# Selector nonlinearity and the size of a crosspoint array

A square array has $N$ word lines and $N$ bit lines, with one cell at each crossing. The comments below rest on these premises and conventions:

- The cell voltage $v$ is the word-line voltage minus the bit-line voltage.
- All cells share one steady current law $I(v)$, with $I(0)=0$ and $I(v)>0$ for $v>0$. Comments 5 and 6(b) relax this premise.
- The lines have no resistance.
- In $V/2$ biasing the selected word line is at $V>0$, the selected bit line is at $0$, and every other line is at $V/2$.
- The leakage is the sum of the currents through the half-selected cells on both selected lines. It may not exceed $f\,I(V)$, where $0<f\le 1$.

With the nonlinearity $K=I(V)/I(V/2)$, the result to be built is

$$N_{\max}=\left\lfloor 1+\frac{fK}{2}\right\rfloor .$$

## Comment 1: which cells leak

**Problem.** Find the voltage on every cell and the total leakage.

**Solution.** Subtract the bit-line voltage from the word-line voltage for each kind of crossing.

| Word line | Bit line | Number of cells | Cell voltage |
|---|---|---|---|
| selected | selected | $1$ | $V-0=V$ |
| selected | other | $N-1$ | $V-V/2=V/2$ |
| other | selected | $N-1$ | $V/2-0=V/2$ |
| other | other | $(N-1)^2$ | $V/2-V/2=0$ |

The last group is the most numerous for $N>2$, but it carries no current because $I(0)=0$. The two middle groups give

$$I_{\text{leak}}=2(N-1)\,I(V/2).$$

Both groups see $V/2$ with the same sign as the selected cell. The count therefore needs no symmetry between $I(v)$ and $I(-v)$.

## Comment 2: what the fraction $f$ refers to

**Problem.** Find the largest $N$ for a given $K$, and the smallest $K$ for a given $N$. What share of the budget falls on each selected line, and what share of the power does the leakage take?

**Solution.** The budget reads $2(N-1)I(V/2)\le f\,I(V)$. Division by $2I(V/2)>0$ gives

$$N\le 1+\frac{fK}{2},\qquad\text{or}\qquad K\ge\frac{2(N-1)}{f}.$$

Since $N$ is an integer, the first form gives the floor in $N_{\max}$. The second form is the nonlinearity needed for a given array size.

By Kirchhoff's current law the selected word line carries $I(V)+(N-1)I(V/2)$, and so does the selected bit line. Each line thus has a leakage of at most $\tfrac f2 I(V)$. If $f$ were the allowance for each line separately, the condition would be $N\le 1+fK$. The factor $\tfrac12$ belongs to the convention that both lines share one budget.

The half-selected cells dissipate

$$P_{\text{leak}}=2(N-1)\,\frac V2\,I(V/2)=\frac V2\,I_{\text{leak}}\le\frac f2\,V I(V).$$

A current fraction $f$ is therefore a power fraction $f/2$, because the leaking cells stand at half the voltage.

## Comment 3: the nonlinearity of a sinh selector

**Problem.** Let the selector follow $I(v)=I_0\sinh(v/V_0)$, where $I_0>0$ and $V_0>0$ are assumed model parameters, and let it take the whole cell voltage. Find $K$ and its ohmic limit.

**Solution.** The prefactor $I_0$ cancels. With $\sinh 2y=2\sinh y\cosh y$ and $y=V/(2V_0)$,

$$K=\frac{\sinh(V/V_0)}{\sinh(V/2V_0)}=2\cosh\frac{V}{2V_0}.$$

For $V/V_0\to0$ this tends to $K=2$, not to $1$: an ohmic cell at half the voltage carries half the current. Comment 2 then gives $N\le1+f$, so for $f<1$ an ohmic cell does not allow even a $2\times2$ array.

## Comment 4: how fast the array grows

**Problem.** Find the growth rate of the allowed size with $V/V_0$, and the ratio $V/V_0$ that a given $N\ge2$ demands.

**Solution.** Before rounding down, the bound is $N_c=1+f\cosh(V/2V_0)$. With $x=V/V_0$,

$$N_c-1=\frac f2\,e^{x/2}\left(1+e^{-x}\right),\qquad \frac{d\ln(N_c-1)}{dx}=\frac12\tanh\frac x2 .$$

The rate tends to $\tfrac12$ for $x\gg1$. The growth is then exponential with exponent $V/(2V_0)$, although the selected current itself grows with exponent $V/V_0$. The half-selected current grows as well, with exponent $V/(2V_0)$, and takes half of the gain away. In this limit a voltage step of $2V_0\ln2$ doubles $N_c-1$.

Setting $N_c\ge N$ and inverting the hyperbolic cosine, which increases for positive argument, gives

$$\frac{V}{V_0}\ge 2\,\operatorname{arcosh}\frac{N-1}{f}.$$

The argument is at least $1$ because $N\ge2$ and $f\le1$.

## Comment 5: the voltage lost in the memory element

**Problem.** Each cell now has an ohmic memory element in series with its selector. The element in the selected cell takes a voltage $u$, with $0<u<V$. The resistances in the half-selected cells depend on the stored data and are not known. Find an array size that keeps the budget for every stored pattern.

**Solution.** The selected selector is left with $V-u$, so the selected current is $I_0\sinh[(V-u)/V_0]$. In a half-selected cell the selector sees at most $V/2$, whatever the series resistance. Its current is at most $I_0\sinh(V/2V_0)$. The budget is therefore kept if

$$N\le1+\frac{fK_u}{2},\qquad K_u=\frac{\sinh[(V-u)/V_0]}{\sinh(V/2V_0)} .$$

To compare $K_u$ with $K$, write $x=V/V_0$ and $d=u/V_0$. The addition theorem gives

$$\sinh(x-d)=e^{-d}\sinh x-e^{-x}\sinh d .$$

Division by $\sinh x$ yields

$$\frac{K_u}{K}=e^{-d}-\frac{e^{-x}\sinh d}{\sinh x}<e^{-u/V_0}.$$

A drop of one $V_0$ in the selected memory element thus lowers the guaranteed nonlinearity by more than a factor $e$.

## Comment 6: a TaO$_x$/TiO$_2$/TaO$_x$ tunnel selector

**Problem.** Treat a selector of the TaO$_x$/TiO$_2$/TaO$_x$ kind as a model device with the sinh law and an assumed $V_0$ of 0.15 V. The selected cell is at 2 V, and the leakage budget is $f$ = 0.1.

(a) Find $K$ and $N_{\max}$ when the selector takes the whole cell voltage.

(b) Find the guaranteed size when the selected memory element takes an assumed 0.1 V.

(c) Find the $V_0$ needed for larger arrays at the same $V$ and $f$, again without a memory drop.

**Solution.** (a) The ratio $V/(2V_0)$ is 6.67, so $K=2\cosh(V/2V_0)$ is 786. The bound before rounding is $N_c$ = 40.3, and the largest array has $N_{\max}$ = 40 lines per side. Its leakage is 0.09927 of the selected current. One more line on each side would raise this to 0.1018, which is above the budget.

The doubling step $2V_0\ln2$ is 208 mV. Adding it to $V$ multiplies $N_c-1$ by 2.00, as the limit in Comment 4 requires.

(b) The guaranteed nonlinearity is $K_u$ = 403, which is 0.513 of the value in (a). The array that keeps the budget for every stored pattern has 21 lines per side.

(c) Comments 2 and 4 give the needed nonlinearity $K=2(N-1)/f$ and the largest permitted $V_0=V/[2\operatorname{arcosh}((N-1)/f)]$.

| $N$ | Needed $K$ | Needed $V/V_0$ | Largest $V_0$ (mV) |
|---|---|---|---|
| 64 | 1260 | 14.3 | 140 |
| 256 | 5100 | 17.1 | 117 |
| 1024 | 20460 | 19.9 | 101 |

All three arrays need a smaller $V_0$ than the assumed one. From the first row to the last, the side of the array grows by a factor of 16, while the permitted $V_0$ falls by a factor of 1.39. The needed nonlinearity is proportional to $N-1$, but the needed $V/V_0$ follows its inverse hyperbolic cosine. These sizes are properties of the model with its assumed parameters.

Part (c) inverts the bound $N_c$ for $V_0$; the plot shows this bound against $V_0$ at $V$ = 2 V and $f$ = 0.1, together with the guaranteed bound $1+fK_u/2$ for a memory drop $u$ = 0.1 V. Both bounds fall steeply as $V_0$ grows, and the three arrays of the table lie on the upper curve, to the left of the assumed $V_0$. The memory drop lowers the bound throughout, by a larger factor at small $V_0$.

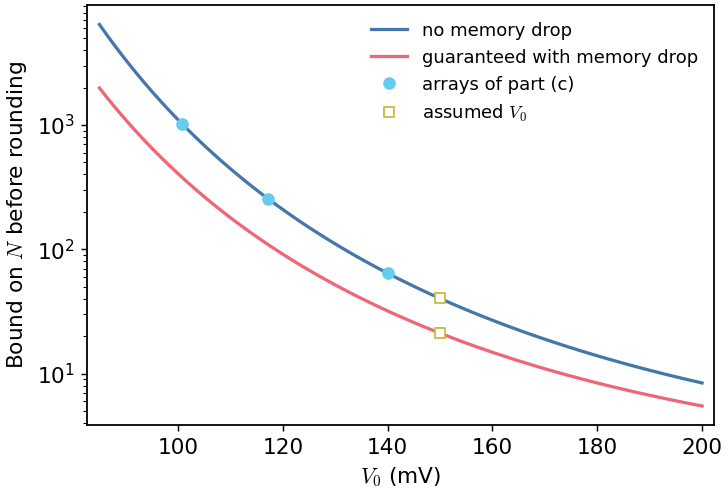

